# Donor–acceptor pair lines from a two-level model

An electron bound to a donor can recombine with a hole bound to an acceptor and emit a photon whose energy depends on their separation $R$. Substitutional impurities sit on lattice sites, so $R$ is discrete and the spectrum consists of lines. One electron on two sites gives the energy of a line, and a count of lattice sites gives the pattern.

## Premises

- The host is a uniform dielectric with static constant $\varepsilon_s$. Two elementary charges interact with an energy of magnitude $U=C/R$, where $C=e^2/(4\pi\varepsilon_0\varepsilon_s)$.
- Energies are measured from the valence-band top. With band gap $E_g$ and binding energies $E_D$ and $E_A$, the isolated donor level lies at $E_g-E_D$ and the isolated acceptor level at $E_A$. We take $E_\infty=E_g-E_D-E_A>0$.
- Each impurity has one orbital and acts as a point charge. Spin is left out.
- The lattice is rigid, so each line is a zero-phonon line.

## One electron on two sites

Let $n_D$ and $n_A$ be the orbital occupations, with $n_D+n_A=1$. The donor carries the charge $e(1-n_D)$ and the acceptor $-en_A$. A configuration therefore has the energy

$$(E_g-E_D)\,n_D+E_A\,n_A-U\,(1-n_D)\,n_A .$$

With the electron on the donor, both centres are neutral ($D^0A^0$), and the empty acceptor orbital is the bound hole. With the electron on the acceptor, both are ionised ($D^+A^-$). A transfer energy $t\ge 0$ couples the two configurations. In the basis $(D^0A^0,\,D^+A^-)$,

$$H=\begin{pmatrix}E_g-E_D & -t\\ -t & E_A-U\end{pmatrix}.$$

The diagonal elements differ by $\Delta=E_\infty+U$. Subtracting their mean leaves a matrix whose square is $(\Delta^2/4+t^2)$ times the unit matrix. The eigenvalues thus lie $\sqrt{\Delta^2/4+t^2}$ above and below that mean, and the photon energy is

$$E=\sqrt{\Delta^2+4t^2}. \tag{1}$$

At $t=0$ this becomes the pair law

$$E(R)=E_g-E_D-E_A+\frac{e^2}{4\pi\varepsilon_0\varepsilon_s R}. \tag{2}$$

The Coulomb term is positive because the attraction lowers the *final* state. Closer pairs emit at higher energy.

## Comparison with the general statement

Replace the two sites by rigid, spherical charge clouds of any radial profile that do not overlap. At infinite separation, creating an electron and a hole costs $E_g$ and binding them releases $E_D+E_A$, so recombination yields $E_\infty$. By Gauss's law, each centre acts outside its cloud as a point charge. At finite $R$ the neutral centres therefore do not interact, while the ionised centres have the energy $-C/R$. The emitted energy is again Eq. (2).

The two-level model thus reproduces the general law exactly in the limit $t\to0$. For finite transfer, Eq. (1) gives the shift

$$0\le E-\Delta=\frac{4t^2}{E+\Delta}\le\frac{2t^2}{\Delta}.$$

An ionised pair plus a distant free electron and hole lies $E_g$ above the final state. At $t=0$ the neutral pair lies below this continuum when $\Delta<E_g$, that is, for

$$R>R_c=\frac{C}{E_D+E_A}.$$

## Shells of equal separation

Zinc blende consists of two face-centred cubic sublattices with cube edge $a$, displaced by $(a/4)(1,1,1)$. Put the donor at the origin. Let $r_3(n)$ count the ordered integer triples whose squares sum to $n$. By Legendre's three-square theorem, $r_3(n)=0$ if and only if $n=4^p(8q+7)$ with integers $p,q\ge0$.

**Type I: same sublattice.** The sites are $(a/2)(h,k,l)$ with $h+k+l$ even. The sum $h^2+k^2+l^2$ has the same parity as $h+k+l$, so it equals $2m$ with $m=1,2,\dots$ The shell radius and the number of sites in the shell, its degeneracy, are

$$R_m=a\sqrt{m/2},\qquad g_m=r_3(2m).$$

The first shell has 12 sites. The theorem makes the shells $m=14,30,46,56,\dots$ empty.

**Type II: opposite sublattices.** The sites are $(a/4)(2h+1,2k+1,2l+1)$, again with $h+k+l$ even. An odd square leaves the remainder 1 on division by 8, so the three squares sum to $8m-5$. Conversely, three squares with this sum must all be odd. Reversing all three signs changes the parity of $h+k+l$, so half of the solutions are sites:

$$R_m=a\sqrt{\frac m2-\frac5{16}},\qquad g_m=\tfrac12\,r_3(8m-5).$$

The first shell has 4 sites. No shell is empty, since $8m-5$ is odd and leaves the remainder 3 on division by 8.

If donor and acceptor are each confined to one sublattice, one series appears. In the diamond structure of silicon both sublattices hold the same element. We let the impurities occupy both with equal probability, so the two series interleave.

## Line strengths

Along the pair axis the dipole operator is $eRn_A$. The eigenstates of $H$ mix the configurations through an angle $\theta$ with $\sin2\theta=2t/E$, so the transition dipole has the magnitude

$$d=eR\sin\theta\cos\theta=\frac{eRt}{E}.$$

For electric-dipole emission at constant refractive index, the rate is $W\propto E^3d^2\propto ER^2t^2$. We take $t=t_0\exp(-R/b)$, so all pairs in a shell share one rate $W_m$.

Let each site hold an acceptor at random with probability $f$. A donor then has on average $fg_m$ partners in shell $m$. With $8/a^3$ sites per volume, we treat pairs as isolated for radii with $f(32\pi/3)(R/a)^3\ll1$. Suppose each pair is excited once at time zero and has no decay channel other than emission. The number of photons collected up to time $\tau$ is

$$S_m\propto g_m\left[1-\exp(-W_m\tau)\right]. \tag{3}$$

For $W_m\tau\gg1$ the strengths follow the degeneracies. For $W_m\tau\ll1$ they follow $g_mW_m$.

## Numbers for model B–P and In–P pairs in silicon

We use the compiled 300 K values $E_g$ = 1.12 eV (Wing 2021) and $\varepsilon_s$ = 11.7 (Ioffe Institute), which give $C$ = 123.1 meV nm. The following parameters are assumed, so the results belong to the model:

- cube edge $a$ = 0.54 nm;
- donor binding energy $E_D$ = 45 meV;
- acceptor binding energy $E_A$ = 45 meV for the pair labelled B–P and 160 meV for the pair labelled In–P;
- transfer parameters $t_0$ = 30 meV and $b$ = 1 nm.

For B–P, $E_\infty$ = 1.030 eV and $R_c$ = 1.37 nm. For In–P, they are 0.915 eV and 0.600 nm. The table applies Eq. (2) to shells around the empty one at $m=30$, all beyond both values of $R_c$.

| Type | $m$ | $g_m$ | $R_m$ (nm) | $U$ (meV) | B–P line (eV) | In–P line (eV) |
|---|---|---|---|---|---|---|
| II | 29 | 60 | 2.034 | 60.51 | 1.0905 | 0.9755 |
| I | 29 | 24 | 2.056 | 59.85 | 1.0899 | 0.9749 |
| II | 30 | 24 | 2.070 | 59.47 | 1.0895 | 0.9745 |
| I | 30 | 0 | 2.091 | 58.85 | no line | no line |
| II | 31 | 52 | 2.104 | 58.48 | 1.0885 | 0.9735 |
| I | 31 | 96 | 2.126 | 57.89 | 1.0879 | 0.9729 |

Changing the acceptor moves the whole pattern by 115 meV and preserves its spacings. Once the shells are identified, a plot of line energy against $1/R_m$ has slope $C$ and intercept $E_\infty$, which yields the sum $E_D+E_A$.

In the first row $t$ = 3.92 meV. Equation (1) then puts the B–P line 0.028 meV above Eq. (2), less than a tenth of the smallest line spacing in the table. By Eq. (3), the B–P type I lines $m=31$ and $m=29$ have the strength ratio 4.00 for long collection times and 3.71 for short ones.

## From lines to a band

Write both series as $R=(a/4)\sqrt N$, with $N=8m$ or $8m-5$. Successive values of $N$ differ alternately by 5 and 3, and by 8 across an empty shell. For radii $R<R'$ separated by a step $\delta N$, Eq. (2) gives the spacing

$$\delta E=\frac{Ca^2\,\delta N}{16RR'(R+R')}<\frac{Ca^2\,\delta N}{32R^3}.$$

Call two lines merged when their spacing is below a common width $\Gamma$. All steps of 3 and 5 are then merged beyond

$$R_*=\left(\frac{5Ca^2}{32\,\Gamma}\right)^{1/3}.$$

An assumed $\Gamma$ = 0.1 meV gives $R_*$ = 3.83 nm, which corresponds to 32.2 meV above $E_\infty$. The gaps at empty shells are closed beyond $(8/5)^{1/3}R_*$ = 4.48 nm.

In the merged range we replace the shells by their mean density, $32\pi R^2\,dR/a^3$ sites in a layer $dR$. Substituting $R=C/(E-E_\infty)$ and $|dR/dE|=R^2/C$ turns Eq. (3) into the band shape

$$S(E)\propto\frac{32\pi C^3}{a^3(E-E_\infty)^4}\left[1-\exp(-W\tau)\right],$$

with $W$ evaluated at that $R$. The first factor is the product of the site density $32\pi R^2/a^3$ and $|dR/dE|=R^2/C$, so it grows as $R^4$ towards $E_\infty$. The bracket is at most $W\tau$, which falls exponentially at large $R$, so it cuts the band off on the low-energy side.

Replacing the shells by their mean density gives the band $S(E)$ plotted here for the B–P pair with $b$ = 1 nm and three collection times, in units of the first factor at $R_*$ = 3.83 nm. On the high-energy side nearly all pairs have emitted, and the curves share the $(E-E_\infty)^{-4}$ law. Longer collection adds slower, more distant pairs, so the maximum grows and moves towards $E_\infty$.

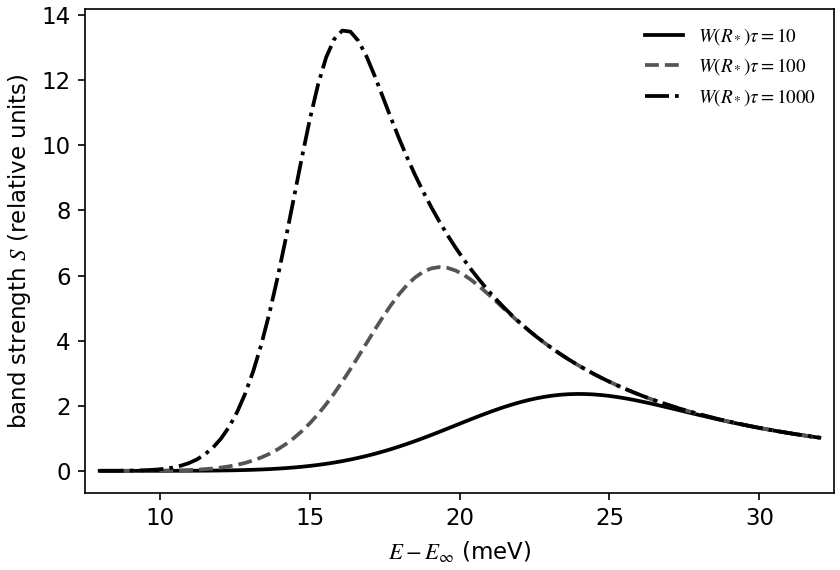

